\section*{Mass and depletion density from the mean depth of a Si(111) inversion layer}

\subsection*{Question}

I have the mean distance $d$ of the electrons from the oxide interface in a Si(111) inversion layer, at three sheet densities $N_s$. The values are made up for this exercise and rounded as data would be:

\begin{center}
\begin{tabular}{ccc}
Point & $N_s$ (cm$^{-2}$) & $d$ (nm)\\ \hline
1 & 10¹² & 4.29\\
2 & 2 × 10¹² & 3.65\\
3 & 4 × 10¹² & 3.01
\end{tabular}
\end{center}

Each depth has an independent standard uncertainty of 0.02 nm, rounding included. The densities may be taken as exact. I want the mass $m_z$ for motion normal to the interface and the depletion density $N_d$ (depletion charge per area, divided by $e$), both with errors. The depths were obtained by subtracting an oxide thickness, so they may also share an offset. Can two of the points fix the parameters and the third test them?

\subsection*{Answer}

Yes. In the Fang--Howard model $d^{-3}$ is linear in $N_s$. Points 1 and 3 fix the line, its slope gives $m_z$, and the ratio of its intercept to its slope, multiplied by $11/32$, gives $N_d$. Point 2 then tests the linearity, but it turns out to be a poor detector of a shared offset.

\textbf{Premises.} One subband is occupied, with a single mass $m_z$. The wave function vanishes at the interface $z=0$, and silicon fills $z>0$. Image, exchange and correlation terms are left out. The depletion layer is so much wider than the channel that its field is uniform across the channel, and $N_d$ is the same at all three points. I use SI units, $e>0$ and $\varepsilon=\varepsilon_r\varepsilon_0$, and set the potential energy to zero at $z=0$.

\textbf{The width.} Take the normalised trial function
\begin{equation}
\psi(z)=\sqrt{\frac{b^3}{2}}\,z\,e^{-bz/2},\qquad d=\int_0^\infty z\,\psi^2\,dz=\frac{3}{b}.
\end{equation}
Its kinetic energy is
\begin{equation}
\frac{\hbar^2}{2m_z}\int_0^\infty(\psi')^2\,dz=\frac{\hbar^2b^2}{8m_z}.
\end{equation}
The depletion charge gives the potential energy $e^2N_dz/\varepsilon$, with mean $3e^2N_d/(\varepsilon b)$.

For the channel electrons, Gauss's law makes the slope of the potential energy at $z$ equal to $e^2N_sQ(z)/\varepsilon$, where $Q$ is the fraction of electrons deeper than $z$:
\begin{equation}
Q(z)=\int_z^\infty\psi^2\,dz'=e^{-bz}\left(1+bz+\frac{b^2z^2}{2}\right).
\end{equation}
Integrating the slope from the interface and averaging over $\psi^2$, by parts, gives
\begin{equation}
\langle V_s\rangle=\frac{e^2N_s}{\varepsilon}\int_0^\infty Q^2\,dz=\frac{33\,e^2N_s}{16\,\varepsilon b}.
\end{equation}
This term is quadratic in the electron density. It therefore enters the energy functional with a factor $1/2$, so that varying $\psi$ returns the full potential $V_s$. The energy per electron is
\begin{equation}
E(b)=\frac{\hbar^2b^2}{8m_z}+\frac{3e^2}{\varepsilon b}\left(N_d+\frac{11}{32}N_s\right).
\end{equation}
Both terms are convex for $b>0$, so the stationary point is the minimum:
\begin{equation}
b^3=\frac{12m_ze^2}{\varepsilon\hbar^2}\left(N_d+\frac{11}{32}N_s\right).
\end{equation}
With $b=3/d$ this becomes the line to be fitted:
\begin{equation}
\frac{1}{d^3}=\frac{4m_ze^2}{9\varepsilon\hbar^2}\left(N_d+\frac{11}{32}N_s\right).
\label{line}
\end{equation}

\textbf{Inversion.} Write $N_1$, $N_2$, $N_3$ for the three sheet densities and $\rho=(d_1/d_3)^3$. Subtracting equation (\ref{line}) at point 1 from that at point 3 removes $N_d$, while dividing the two removes $m_z$:
\begin{equation}
m_z=\frac{72\,\varepsilon\hbar^2}{11\,e^2}\,\frac{d_3^{-3}-d_1^{-3}}{N_3-N_1},\qquad
N_d=\frac{11}{32}\,\frac{N_3-\rho N_1}{\rho-1}.
\end{equation}
For $\varepsilon_r$ I take the compiled static value 11.7 (300 K, Ioffe Institute) and assume that it holds for this layer. The data give $\rho=$ 2.90 and

\begin{center}
$m_z=$ 0.258 $m_e$, \qquad $N_d=$ 2.00 × 10¹¹ cm$^{-2}$.
\end{center}

The permittivity cancels from $N_d$, but $m_z$ is proportional to it, so a relative error in $\varepsilon_r$ passes unchanged into the mass.

\textbf{Independent errors.} Let $x_i=\delta d_i/d_i$. To first order, $\delta\rho=3\rho(x_1-x_3)$, and differentiating the two results gives
\begin{equation}
\frac{\delta m_z}{m_z}=\frac{3(x_1-\rho x_3)}{\rho-1},\qquad
\delta N_d=-C(x_1-x_3),\qquad
C=\frac{33\rho(N_3-N_1)}{32(\rho-1)^2}.
\label{errors}
\end{equation}
With $s_i=\sigma/d_i$, where $\sigma$ is the standard uncertainty of a depth, the standard errors are
\begin{equation}
\frac{\sigma_m}{m_z}=\frac{3\sqrt{s_1^2+\rho^2s_3^2}}{\rho-1},\qquad
\sigma_N=C\sqrt{s_1^2+s_3^2}.
\end{equation}
They come to 3.1\% for the mass, or 0.008 $m_e$, and 2.0 × 10¹⁰ cm$^{-2}$ for the depletion density, which is 10\% of its value.

The two errors are not independent, because both come from the same two depths. Their correlation coefficient is
\begin{equation}
r=-\frac{s_1^2+\rho s_3^2}{\sqrt{(s_1^2+s_3^2)(s_1^2+\rho^2s_3^2)}},
\end{equation}
here -0.93. An overestimated mass thus tends to come with an underestimated depletion density. Quote $r$ along with the two errors if the parameters are to be used for further predictions.

\textbf{The third point.} Let $w=(N_2-N_1)/(N_3-N_1)$. Linearity predicts the middle depth $d_2^{*}$ and its error:
\begin{equation}
\frac{1}{(d_2^{*})^3}=\frac{1-w}{d_1^3}+\frac{w}{d_3^3},\qquad
\delta d_2^{*}=(1-w)\left(\frac{d_2^{*}}{d_1}\right)^4\delta d_1+w\left(\frac{d_2^{*}}{d_3}\right)^4\delta d_3.
\label{middle}
\end{equation}
The prediction is 3.644 nm with a standard error of 0.016 nm. Had you combined $\sigma_m$ and $\sigma_N$ as if $r$ were zero, you would have found 0.047 nm instead.

The measured depth minus the predicted one is 0.006 nm. The standard error of this difference, with the uncertainty of $d_2$ included, is 0.026 nm. The third point is therefore compatible with the line.

\textbf{A shared offset.} Suppose every reported depth is too large by $\delta$. Then $x_i=\delta/d_i$, and equation (\ref{errors}) gives
\begin{equation}
\frac{\delta m_z}{m_z}=\frac{3\delta}{\rho-1}\left(\frac{1}{d_1}-\frac{\rho}{d_3}\right),\qquad
\delta N_d=C\delta\left(\frac{1}{d_3}-\frac{1}{d_1}\right).
\end{equation}
For an assumed offset of 0.1 nm, the inferred mass is too low by 12\% and the inferred $N_d$ too high by 2.5 × 10¹⁰ cm$^{-2}$. Both shifts exceed the corresponding standard errors above.

The third point does not expose this. The offset moves $d_2$ and $d_2^{*}$ almost together: by equation (\ref{middle}), their difference changes by -0.006 nm, which is smaller in magnitude than its standard error. So the agreement at point 2 supports the linear law within the data errors, but it does not certify the oxide thickness you subtracted. That uncertainty has to be carried into $m_z$ and $N_d$ separately, through the last pair of formulas.

The plot below shows $d^{-3}$ against $N_s$ for the depths as reported and for the same depths reduced by an offset of 0.1 nm, each set with the line through its points 1 and 3. Removing the offset makes the line steeper, yet the middle point lies close to the line in both cases.

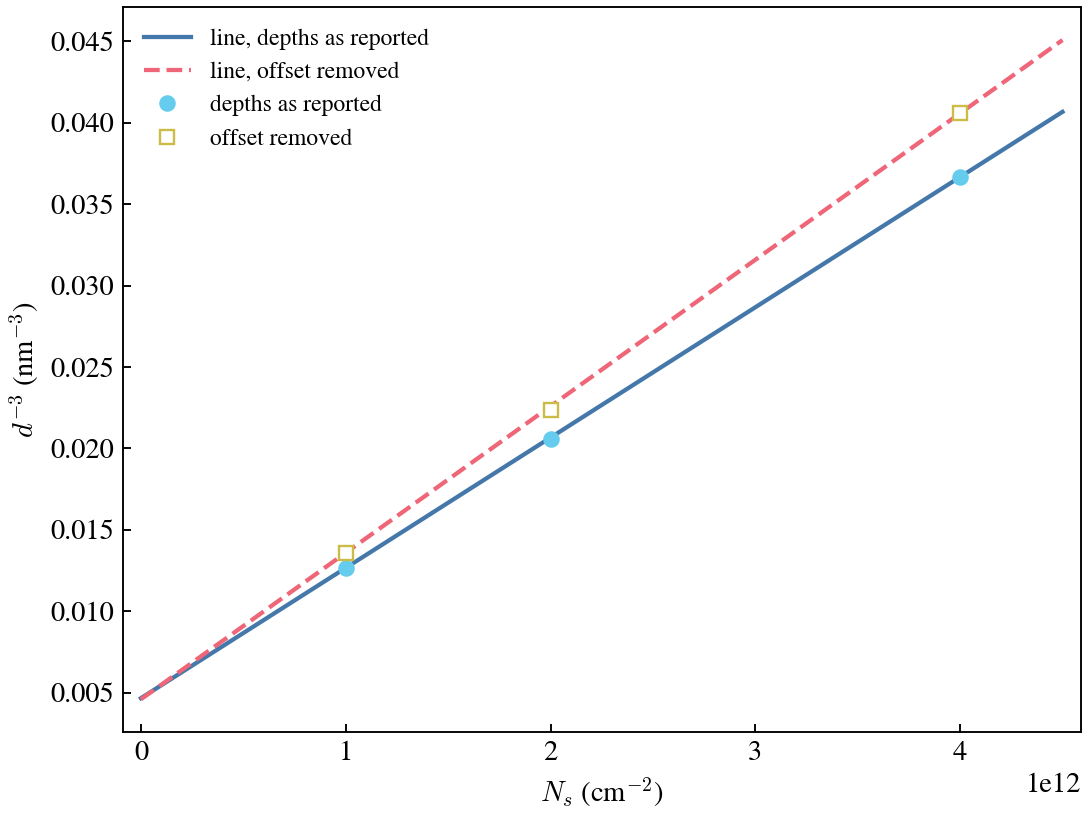

